\paragraph{The data and the question.}
An ionised arsenic-75 donor in silicon has nuclear spin $I=3/2$. No donor electron is bound, so the model has no hyperfine term. The static field lies along $z$, and the static Hamiltonian is taken to be diagonal in the eigenstates $|m\rangle$ of $I_z$, with three distinct transition frequencies. A gate voltage oscillates at one of these frequencies at a time. The following Rabi frequencies were made for this exercise and rounded to 1 Hz; each has an independent standard uncertainty $\sigma=5$ Hz.

\begin{center}
\begin{tabular}{lcc}
transition & symbol & rate (Hz)\\ \hline
$3/2\to1/2$ & $f_+$ & 971\\
$1/2\to-1/2$ & $f_0$ & 230\\
$-1/2\to-3/2$ & $f_-$ & 720
\end{tabular}
\end{center}

The gate modulates the electric field gradient at the nucleus, and its displacement current may add an oscillating magnetic field. To be found are the amplitude of the gradient, the strength of the magnetic drive and the phase between them. All three are taken to be equal at the three drive frequencies.

\paragraph{On the prefactor of the quadrupole Hamiltonian.}
Let $\Phi$ be the electrostatic potential of the charges outside the nucleus, $V_{ab}=\partial_a\partial_b\Phi$ its traceless gradient tensor at the nucleus, and $e>0$. The quadrupole energy is $\frac16\sum_{ab}V_{ab}Q_{ab}$, where $Q_{ab}$ is the integral of $3x_ax_b-\delta_{ab}r^2$ over the nuclear charge. Within one spin multiplet the Wigner--Eckart theorem makes this tensor proportional to the symmetric traceless tensor built from the spin:
\begin{equation}
Q_{ab}=C_Q\left[\tfrac32(I_aI_b+I_bI_a)-\delta_{ab}I(I+1)\right].
\end{equation}
The moment $Q$ is defined by $\langle I,I|Q_{zz}|I,I\rangle=eQ$. The bracket then equals $3I^2-I(I+1)=I(2I-1)$, so $C_Q=eQ/[I(2I-1)]$.

\paragraph{On the two off-diagonal entries.}
Let the modulated part be $V_{xz}(t)=V_{zx}(t)=V\cos\omega t$, with $V_{yz}$ unmodulated. Both entries occur in the sum over $a$ and $b$, which gives
\begin{equation}
H_E(t)=\frac{eQV}{2I(2I-1)}\,(I_xI_z+I_zI_x)\cos\omega t .
\label{eq:HE}
\end{equation}
A rotation checks the factor. With $z'=(z+x)/\sqrt2$ and $x'=(x-z)/\sqrt2$, the potential $Vxz$ becomes $\frac12V(z'^2-x'^2)$. Its principal gradients are $V$, $-V$ and 0, and the diagonal terms of the sum give $eQV(I_{z'}^2-I_{x'}^2)/[2I(2I-1)]$. Since $I_{z'}^2-I_{x'}^2=I_xI_z+I_zI_x$, this is the amplitude in \eqref{eq:HE}. For $I=3/2$ its eigenvalues are $\pm eQV/(2\sqrt3)$, each twice.

Modulated components $V_{xx}$, $V_{yy}$, $V_{zz}$ and $V_{xy}$ do not enter the rates sought here. Their operators change $m$ by 0 or $\pm2$, so they have no element between $m$ and $m-1$.

\paragraph{On the factor $2m-1$.}
In $I_xI_z+I_zI_x$ the operator $I_z$ acts once before the step and once after it. It contributes $m$ in the first product and $m-1$ in the second:
\begin{equation}
\langle m-1|I_xI_z+I_zI_x|m\rangle
=\frac{2m-1}{2}\sqrt{I(I+1)-m(m-1)} .
\label{eq:element}
\end{equation}
The factor $1/2$ comes from $I_x=(I_++I_-)/2$.

\paragraph{On the half that belongs to the cosine.}
Let $M$ be the element of the drive amplitude between $m$ and $m-1$. On resonance, the rotating-wave approximation keeps the constant part of the drive in the interaction picture. With $E_{m-1}>E_m$, this part is the average over one period,
\begin{equation}
\left\langle \cos(\omega t+\varphi)\,e^{i\omega t}\right\rangle=\tfrac12e^{-i\varphi}.
\label{eq:average}
\end{equation}
The coupling is therefore $M/2$ in magnitude. Restricted to the resonant pair, it moves the population as $P(t)=\sin^2[|M|t/(2\hbar)]$. The Rabi frequency $f_R$ is defined here as the frequency of the full population cycle, $P=\sin^2(\pi f_Rt)$, so $f_R=|M|/h$. From \eqref{eq:HE} and \eqref{eq:element},
\begin{equation}
f_R=\frac{|eQV(2m-1)|}{4I(2I-1)h}\sqrt{I(I+1)-m(m-1)} .
\label{eq:rabi}
\end{equation}
Here $V$ is the peak amplitude of the gradient. If $V$ denoted the peak-to-peak value, the right-hand side would need a further factor $1/2$.

\paragraph{On the central transition.}
For $m=1/2$ the factor $2m-1$ vanishes. Time reversal gives the reason. Let $\Theta$ be the time-reversal operator, with $\Theta^2=-1$ for half-integer spin, and let $A$ be a Hermitian operator that commutes with $\Theta$, as every quadrupole operator does. Since $\Theta$ is antiunitary,
\begin{equation}
\langle\Theta\psi|A\psi\rangle=\langle\Theta A\psi|\Theta^2\psi\rangle
=-\langle A\Theta\psi|\psi\rangle=-\langle\Theta\psi|A\psi\rangle=0 .
\end{equation}
The states $|1/2\rangle$ and $|-1/2\rangle$ are such partners up to a phase. The central element linear in the gradient therefore vanishes for every component of the gradient. The premise is that the static eigenstates are pure states of $m$.

The datum $f_0=230$ Hz thus calls for another drive. The outer rates agree: \eqref{eq:rabi} makes them equal, whereas their measured difference is 35 times its standard uncertainty $\sqrt2\,\sigma$.

\paragraph{On adding the magnetic drive.}
Let the oscillating magnetic field lie along $x$ and contribute $H_M(t)=hb\,I_x\cos(\omega t+\varphi)$ with $b\ge0$; the sign of the magnetic coupling is absorbed in $\varphi$. For $I=3/2$ define
\begin{equation}
q=\frac{eQV}{6h},
\label{eq:q}
\end{equation}
and choose the origin of time so that $q\ge0$. The amplitudes add before the modulus is taken. The square root in \eqref{eq:element} is $\sqrt3$, 2 and $\sqrt3$ for the three steps, hence
\begin{equation}
f_\pm=\frac{\sqrt3}{2}\left|\,b\,e^{-i\varphi}\pm2q\,\right|,\qquad f_0=b .
\label{eq:forward}
\end{equation}
The electric amplitude changes sign between the outer transitions and the magnetic one does not. This makes the two separable.

\paragraph{On the inversion.}
Squaring \eqref{eq:forward} gives $f_\pm^2=\frac34(4q^2+b^2\pm4qb\cos\varphi)$. The sum of the two squares is free of the phase, and their difference is proportional to its cosine:
\begin{equation}
q^2=\frac{f_+^2+f_-^2}{6}-\frac{f_0^2}{4},\qquad
\cos\varphi=\frac{f_+^2-f_-^2}{6qf_0}.
\label{eq:inverse}
\end{equation}
The data yield
\begin{equation}
q=480\ \mathrm{Hz},\qquad b=230\ \mathrm{Hz},\qquad \varphi=50.1^\circ .
\end{equation}
The rates contain $\varphi$ through its cosine, so $\varphi$ and $-\varphi$ fit equally well; the value given is the one between $0$ and $180^\circ$. With the magnetic drive removed, both outer transitions would run at $\sqrt3\,q=831$ Hz.

The phase $\varphi$ is varied in the figure, which shows the three rates from \eqref{eq:forward} with $q=480$ Hz and $b=230$ Hz held fixed. As $\varphi$ grows, $f_+$ falls and $f_-$ rises; they cross where $\cos\varphi=0$, while $f_0$ stays constant. The given rates are marked at the phase obtained from the inversion, where $f_+$ still lies above $f_-$.

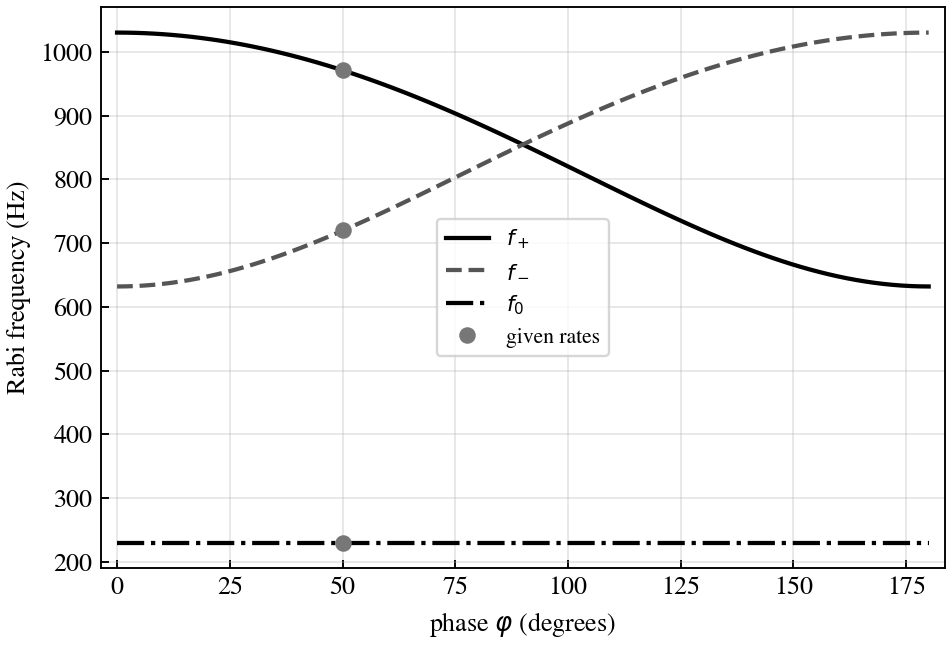

Applying \eqref{eq:rabi} to one outer line alone would misjudge the gradient. The line $3/2\to1/2$ would give a value 17\% too high, and the line $-1/2\to-3/2$ a value 13\% too low.

\paragraph{On data that admit no solution.}
Three readings fix three parameters, but not every triple is possible. From \eqref{eq:inverse},
\begin{equation}
\sin^2\varphi=\frac{\left[(f_++f_-)^2-3f_0^2\right]\left[3f_0^2-(f_+-f_-)^2\right]}{36\,q^2f_0^2}.
\label{eq:sin}
\end{equation}
For $q,b>0$ a real phase therefore requires
\begin{equation}
|f_+-f_-|\le\sqrt3\,f_0\le f_++f_- .
\end{equation}
Here the three members are 251 Hz, 398 Hz and 1691 Hz, so the data pass. A violation well beyond the errors would refute the model, for instance its premise of equal drive amplitudes at the three frequencies.

\paragraph{On the errors.}
To first order in the errors, \eqref{eq:inverse} gives
\begin{equation}
\delta q=\frac{f_+\,\delta f_++f_-\,\delta f_-}{6q}-\frac{f_0\,\delta f_0}{4q}.
\label{eq:dq}
\end{equation}
The error of the phase needs care, because $q$ in the denominator of $\cos\varphi$ depends on the same readings. Treating $q$ as an independent quantity would drop correlations. Differentiating $\cos\varphi$ and inserting \eqref{eq:dq} gives
\begin{align}
-\sin\varphi\,\delta\varphi={}&
f_+\left(\frac{1}{3qf_0}-\frac{\cos\varphi}{6q^2}\right)\delta f_+
-f_-\left(\frac{1}{3qf_0}+\frac{\cos\varphi}{6q^2}\right)\delta f_-\nonumber\\
&-\cos\varphi\left(\frac1{f_0}-\frac{f_0}{4q^2}\right)\delta f_0 .
\label{eq:dphi}
\end{align}
Raising one reading by $\sigma$ at a time shifts the results as follows.

\begin{center}
\begin{tabular}{lcc}
reading raised & shift of $q$ (Hz) & shift of $\varphi$ (degrees)\\ \hline
$f_+$ & 1.69 & -0.93\\
$f_0$ & -0.60 & 0.98\\
$f_-$ & 1.25 & 0.94
\end{tabular}
\end{center}

Since the readings are independent, the shifts in each column add in quadrature:
\begin{equation}
\sigma_q=2.2\ \mathrm{Hz},\qquad
\sigma_b=5\ \mathrm{Hz},\qquad
\sigma_\varphi=1.6^\circ .
\end{equation}
The largest contribution to $\sigma_q$ comes from $f_+$. Division by $\sin\varphi$ in \eqref{eq:dphi} marks the limit of the linear treatment: at $\varphi=0$ or $180^\circ$ the cosine is stationary, and a first-order error for the phase does not exist.

\paragraph{On what the rates say about the gradient.}
The rates determine the product $eQV/h=6q=2.88$ kHz, with standard uncertainty 0.013 kHz. Separating $V$ from $Q$ takes a further input. For an assumed nuclear moment $Q=3 \times 10^{-29}\ \mathrm{m}^2$, \eqref{eq:q} gives the peak amplitude
\begin{equation}
V=\frac{6hq}{eQ}=0.397\ \mathrm{V/nm^2},\qquad
\sigma_V=V\,\frac{\sigma_q}{q}=0.0018\ \mathrm{V/nm^2}.
\end{equation}
This uncertainty holds $Q$ fixed. An error in $Q$ enters as $\delta V/V=\delta q/q-\delta Q/Q$ and leaves $q$, $b$ and $\varphi$ unchanged.